Entropy left after code-offset correction of biased power-up bits

Publishing the offset between n independent power-up bits, each of min-entropy h, and a random word of a binary linear [n,k] code leaves an average min-entropy of at least k − n(1 − h) bits. For biased bits and a repetition code of length r this guarantee vanishes once r reaches 1/(1 − h), although the entropy itself stays positive.

PREMISES AND CONVENTIONS

Words are row vectors of zeros and ones, and ⊕ is bitwise addition modulo 2, so that x ⊕ x is the zero word. The weight wt(x) is the number of ones in x, and the distance between x and y is wt(x ⊕ y). C(n,j) is the binomial coefficient. Sums over j start at j = 0. Entropies are in bits.

Premise 1 (response). At power-up the n cells of an SRAM array settle into a word X = (X₁, …, Xₙ), the response. The bits are independent, and each equals 1 with probability p, where 0 < p < 1. Probabilities refer to the ensemble of arrays, from which one array is drawn and read once to fix X.

Premise 2 (code). Γ is a binary linear code of length n and dimension k, with 1 ≤ k < n. Its generator matrix G has k rows and rank k. Its parity-check matrix M has n − k rows and rank n − k. The 2^k codewords are the words κG, where κ runs through the k-bit strings, and they form the set of solutions of Mxᵀ = 0.

Premise 3 (offset). A message K is drawn uniformly from the k-bit strings, independently of X, and is encoded as Z = KG. The published offset is

W = X ⊕ Z.  (1)

Premise 4 (observer). The observer knows p, the matrices G and M and the value of W, and has no other information about X or K.

The bias is described by

a = max(p, 1 − p),  b = 1 − a,  ρ = b/a,  h = −log₂ a.  (2)

Thus 1/2 ≤ a < 1, 0 < ρ ≤ 1 and 0 < h ≤ 1. The bits are called biased when p ≠ 1/2, which is equivalent to ρ < 1 and to h < 1.

The min-entropy of a random variable is the negative binary logarithm of its largest probability:

H∞(X) = −log₂ max_x P(X = x).  (3)

By this definition h is the min-entropy of one cell.

An observer who answers the offset w with the guess g(w) is right with probability Σ_w P(X = g(w), W = w). This sum is largest when each term is made largest, so the best single guess succeeds with probability

Q = Σ_w max_x P(X = x, W = w) = Σ_w P(W = w) max_x P(X = x | W = w).  (4)

The average min-entropy of X given W, called the entropy left, is

E = −log₂ Q.  (5)

In this convention the average over offsets is taken before the logarithm. Since Q is a probability, E ≥ 0.

STATEMENT

Under premises 1 to 4 the following three theorems hold.

Theorem 1 (guarantee). The entropy left satisfies

E ≥ E₀ = k − n(1 − h).  (6)

Equality holds for unbiased bits, and the inequality is strict for biased bits. The average min-entropy of the message K given W has the same value E as that of the response. The guarantee E₀ is positive when a < 2^(−(n−k)/n), and is zero or negative otherwise.

Theorem 2 (bracket). Let V(J) = Σ_(j≤J) C(n,j), and let J be the smallest integer with V(J) ≥ 2^(n−k). Define

S = Σ_(j<J) C(n,j) ρ^j + [2^(n−k) − V(J − 1)] ρ^J,  (7)

E₁ = nh − log₂ S.  (8)

Then

E₀ ≤ E₁ ≤ E ≤ kh.  (9)

Theorem 3 (repetition code). For the repetition code of length r ≥ 2, which has n = r and k = 1, the guarantee is

E₀ = 1 − r(1 − h).  (10)

For biased bits it is positive for r < r* and is zero or negative for r ≥ r*, where

r* = 1/(1 − h).  (11)

The entropy left is positive for every finite r. For odd r it is

E = −log₂ Σ_(j<r/2) C(r,j) a^(r−j) b^j,  (12)

and for biased bits it tends to zero as r grows through the odd integers.

PROOF

Step 1. Min-entropy of the response

Let x* be the word that has the likelier value in every cell: all ones if p ≥ 1/2, and all zeros otherwise. A cell agrees with x* with probability a and differs from it with probability b. By independence, a word x at distance j from x* has the probability

P(X = x) = a^(n−j) b^j = a^n ρ^j,  j = wt(x ⊕ x*).  (13)

Because ρ ≤ 1, the largest value is a^n, taken at j = 0. Definition (3) gives

H∞(X) = −log₂ a^n = nh.  (14)

Step 2. Correction with the offset

Let d be the smallest distance between two codewords, and let t be an integer with 0 ≤ 2t < d. Suppose that a later power-up gives X′ = X ⊕ e, with an error word of weight at most t. Adding the offset (1) cancels the response:

X′ ⊕ W = Z ⊕ e.

This word lies within distance t of Z. By the triangle inequality its distance from any other codeword is at least d − t, which exceeds t. The nearest codeword is therefore Z. From it follow X = W ⊕ Z and, because G has rank k, the message K. The quantities recovered by the correction are thus the X and K whose entropy is at issue.

Step 3. The cosets of the code

The syndrome of a word x is Mxᵀ, a column of n − k bits. Two words x and y have the same syndrome when M(x ⊕ y)ᵀ = 0, that is, when x ⊕ y is a codeword, and they have different syndromes otherwise. The words that share the syndrome of w therefore form the set

L(w) = w ⊕ Γ,

called the coset of w. Adding w to the codewords is a one-to-one map, so each coset has 2^k members. Each word has one syndrome, so different cosets are disjoint and together they contain all 2^n words. Their number is consequently 2^n/2^k = 2^(n−k).

Step 4. What the offset discloses

By (1), the event that X = x and W = w is the same as the event that X = x and Z = x ⊕ w. By premise 3, Z is independent of X and takes each codeword with probability 2^(−k). The word x ⊕ w is a codeword when x lies in L(w), and is not one otherwise. Hence

P(X = x, W = w) = 2^(−k) P(X = x) for x in L(w),
P(X = x, W = w) = 0 for all other x.  (15)

Summing over x gives P(W = w) = 2^(−k) P(X ∈ L(w)). Dividing (15) by this sum gives, for x in L(w),

P(X = x | W = w) = P(X = x)/P(X ∈ L(w)).

The right side is the distribution of X conditioned on its lying in the coset L(w). The offset therefore tells the observer the coset of the response, or equivalently its syndrome, and nothing further about it.

Step 5. The guessing probability as a sum over cosets

For a coset L let μ(L) be the largest of the probabilities P(X = x) with x in L. By (15),

max_x P(X = x, W = w) = 2^(−k) μ(L(w)).

In the sum (4) each coset occurs 2^k times, once for each of its members w. This multiplicity cancels the factor 2^(−k), and

Q = Σ_L μ(L),  (16)

where the sum has 2^(n−k) terms. The best guess is the likeliest word of the disclosed coset.

The same sum governs the message. For a fixed offset w, the map κ → w ⊕ κG takes the k-bit strings one-to-one onto L(w), and

P(K = κ, W = w) = P(X = w ⊕ κG, W = w).

The maximum of the left side over κ thus equals the maximum of P(X = x, W = w) over x. Summing over w shows that K and X have the same guessing probability Q, and so the same average min-entropy E.

Step 6. The guarantee

No term of (16) exceeds the largest probability of any word, which by (3) is 2^(−H∞(X)). Therefore

Q ≤ 2^(n−k) · 2^(−H∞(X)).

The function −log₂ is decreasing, so applying it reverses the inequality:

E ≥ H∞(X) − (n − k).  (17)

Steps 3 to 6 have made no use of the independence of the cells, so (17) holds for any distribution of the response: the offset costs at most n − k bits. Independence enters through (14), and inserting that value gives

E ≥ nh − (n − k) = k − n(1 − h),

which is (6). In the last form each of the n cells is charged its full deficit 1 − h against the k bits of the message.

The guarantee is positive when h > (n − k)/n. With a = 2^(−h), this condition reads

a < 2^(−(n−k)/n).  (18)

Step 7. The gap between the entropy and the guarantee

Call the smallest distance between x* and a member of a coset the distance of that coset. By (13), a coset at distance j has μ(L) = a^n ρ^j. Let α_j be the number of cosets at distance j. Then (16) becomes

Q = a^n Σ_j α_j ρ^j,  with Σ_j α_j = 2^(n−k).  (19)

Write the sum as the number of cosets times the mean of ρ^j over the cosets:

Q = 2^(n−k) a^n ⟨ρ^j⟩,  ⟨ρ^j⟩ = 2^(−(n−k)) Σ_j α_j ρ^j.

Taking the negative logarithm gives

E = E₀ − log₂ ⟨ρ^j⟩.  (20)

For unbiased bits ρ = 1, the mean is 1, and E = E₀ = k. For biased bits ρ < 1. The word x* lies in a single coset, so α₀ = 1, while k < n ensures that there are at least two cosets. Some coset therefore has j ≥ 1, the mean is less than 1, and E > E₀. Together with steps 5 and 6 this proves Theorem 1.

Step 8. The sharper lower bound

Each coset at distance j contains a word at distance j from x*. There are C(n,j) such words, and no word belongs to two cosets. Hence

α_j ≤ C(n,j).  (21)

The integer J of Theorem 2 exists and satisfies 1 ≤ J ≤ n, because V(0) = 1 is less than 2^(n−k) and V(n) = 2^n is greater. Adding and subtracting ρ^J in each term of the sum in (19) gives

Σ_j α_j ρ^j = 2^(n−k) ρ^J + Σ_j α_j (ρ^j − ρ^J).

For j ≥ J the difference ρ^j − ρ^J is zero or negative, so dropping these terms cannot lower the right side. For j < J the difference is zero or positive, so replacing α_j by its upper bound (21) cannot lower it either. Thus

Σ_j α_j ρ^j ≤ 2^(n−k) ρ^J + Σ_(j<J) C(n,j) (ρ^j − ρ^J).

Collecting the terms in ρ^J turns the right side into the S of (7). It follows that Q ≤ a^n S, and hence E ≥ nh − log₂ S = E₁. By (13), the product a^n S is the total probability of the 2^(n−k) likeliest words.

The coefficients of the powers of ρ in (7) are positive and add up to 2^(n−k), and no power of ρ exceeds 1. Therefore S ≤ 2^(n−k), which gives E₁ ≥ nh − (n − k) = E₀.

Step 9. The upper bound

Since G has rank k, it has k linearly independent columns. Choose such a set of columns, and call the corresponding cells the information positions. The square matrix formed by these columns is invertible, so each pattern of k bits appears on the information positions in one codeword and in no other. Adding a fixed word permutes the patterns, so the same is true within each coset.

Each coset thus contains a single word that agrees with x* on all information positions. The probability of that word is at most μ(L). As L runs through the cosets, these words make up the whole event that the k information cells take their likelier value, and by independence this event has probability a^k. From (16),

Q ≥ a^k,  so that E ≤ kh.  (22)

This completes the proof of Theorem 2.

Two consequences follow from (6) and (22). The entropy lost by publication, nh − E, lies between (n − k)h and n − k. The guarantee falls short of the entropy left by at most

kh − E₀ = (n − k)(1 − h).  (23)

Step 10. The repetition code

The repetition code consists of the all-zero word and the all-one word of length r. Setting n = r and k = 1 in (6) gives (10). For biased bits 1 − h is positive, so 1 − r(1 − h) decreases with r and passes through zero at r* = 1/(1 − h), which is (11). For r ≥ r* the inequality (6) adds nothing to E ≥ 0. In terms of probabilities, step 6 gives

Q ≤ 2^(r−1) a^r = (2a)^r/2,

and since 2a = 2^(1−h), this bound reaches 1 at r = r*.

The entropy itself does not vanish there. Each coset consists of a word and its complement, and both have positive probability by (13). Thus μ(L) < P(X ∈ L) for each coset. Summing over the cosets gives Q < 1, and so E > 0 for every finite r.

If a word is at distance j from x*, its complement is at distance r − j. For odd r one of these two distances is below r/2 and the other is above it. Each word at a distance j < r/2 is therefore the nearer member of its own coset, so that α_j = C(r,j) for j < r/2 and α_j = 0 for j > r/2. Equation (19) becomes

Q = Σ_(j<r/2) C(r,j) a^(r−j) b^j,  (24)

which proves (12). This Q is the probability that a majority of the r cells take their likelier value.

By the binomial theorem, the terms with j > r/2 that are missing from (24) add up to 1 − Q. For each of them

a^(r−j) b^j = (ab)^(r/2) ρ^(j−r/2) ≤ (ab)^(r/2),

and their binomial coefficients add up to 2^(r−1). Hence

1 − Q ≤ (4ab)^(r/2)/2.  (25)

Since a + b = 1, one has 4ab = 1 − (a − b)², which is less than 1 for biased bits. The right side of (25) then tends to zero as r grows, so Q tends to 1 and E tends to zero. This proves Theorem 3.

TWO COROLLARIES

Several blocks. Let the array be divided into N blocks of equal length, each corrected with the same code and with its own independent message. The joint probability of all responses and offsets is then a product of N factors of the form (15). The maximum of a product of non-negative factors in separate variables is the product of their maxima, and the sum over the offsets factorises in the same way. The guessing probability of the whole array is therefore Q^N, and its entropy left is NE. For repetition blocks the guarantee is N[1 − r(1 − h)], which vanishes at the same r* whatever the number of blocks.

A particular offset. Let γ(w) = max_x P(X = x | W = w), so that −log₂ γ(w) is the min-entropy of the response once the value w has been published. By (4), the non-negative random variable γ(W) has the mean Q. Markov's inequality then gives, for any δ > 0,

P(γ(W) ≥ 2^δ Q) ≤ 2^(−δ).

With probability at least 1 − 2^(−δ), the published offset therefore satisfies

−log₂ γ(W) > E − δ ≥ E₀ − δ.  (26)

NUMERICAL ILLUSTRATION

Take a model array that obeys premises 1 to 4 with p = 0.52, corrected with a [127,64] BCH code. This code is binary and linear, so Theorems 1 and 2 apply with n = 127 and k = 64.

From (2), a = 0.52, b = 0.48 and ρ = 0.9231. One cell has the min-entropy h = 0.9434 bit and the deficit 1 − h = 0.05658 bit. By (14), the response holds nh = 119.81 bits before publication.

The offset discloses one of 2^(n−k) = 9.22 × 10¹⁸ cosets and costs at most n − k = 63 bits. The guarantee (6) is

E₀ = 64 − 127 × 0.05658 = 56.81 bits.

A single guess of the response or of the message therefore succeeds with probability at most 2^(−E₀) = 7.89 × 10⁻¹⁸. With δ = 10 in (26), the min-entropy for the offset actually published exceeds 46.81 bits, except with a probability of at most 9.77 × 10⁻⁴. By (18), the guarantee of this code stays positive as long as a is below 0.709.

For a repetition code on the same cells, (11) gives r* = 17.67. The first odd length beyond this threshold is r = 19. There the guarantee (10) is −0.075 bit and says nothing, whereas (12) gives an entropy left of 0.811 bit per block.

The entropy left (12) at odd lengths r is compared in the figure with the guarantee (10), for repetition codes on cells with p = 0.52. The guarantee falls along a straight line and passes through zero at r* = 17.67. The entropy left stays below the upper bound h but decreases much more slowly, and it remains positive beyond r*.

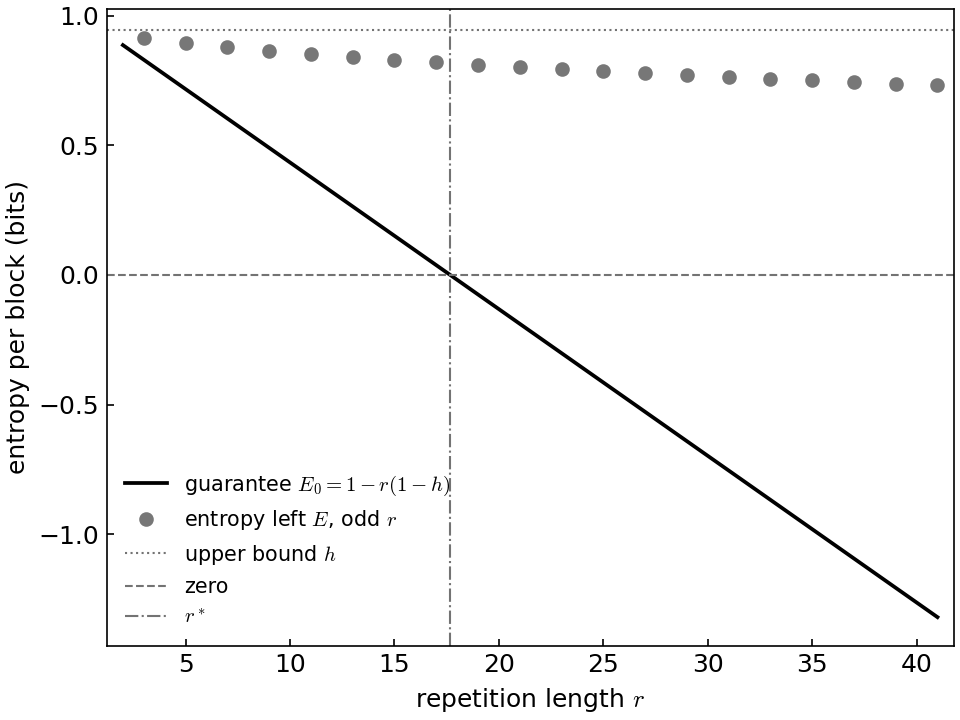

For the sharper bound on the BCH code, the partial sums of binomial coefficients are V(14) = 1.76 × 10¹⁸ and V(15) = 1.34 × 10¹⁹. They lie on either side of the number of cosets, so J = 15. Equation (7) gives S = 2.83 × 10¹⁸, and (8) gives E₁ = 58.52 bits. The upper bound (22) is kh = 60.38 bits.

Of the 64 message bits of the BCH code, Theorem 1 thus guarantees 56.81 bits of average min-entropy after the offset is published, and Theorem 2 places the entropy left in the model array in the interval

58.52 bits ≤ E ≤ 60.38 bits.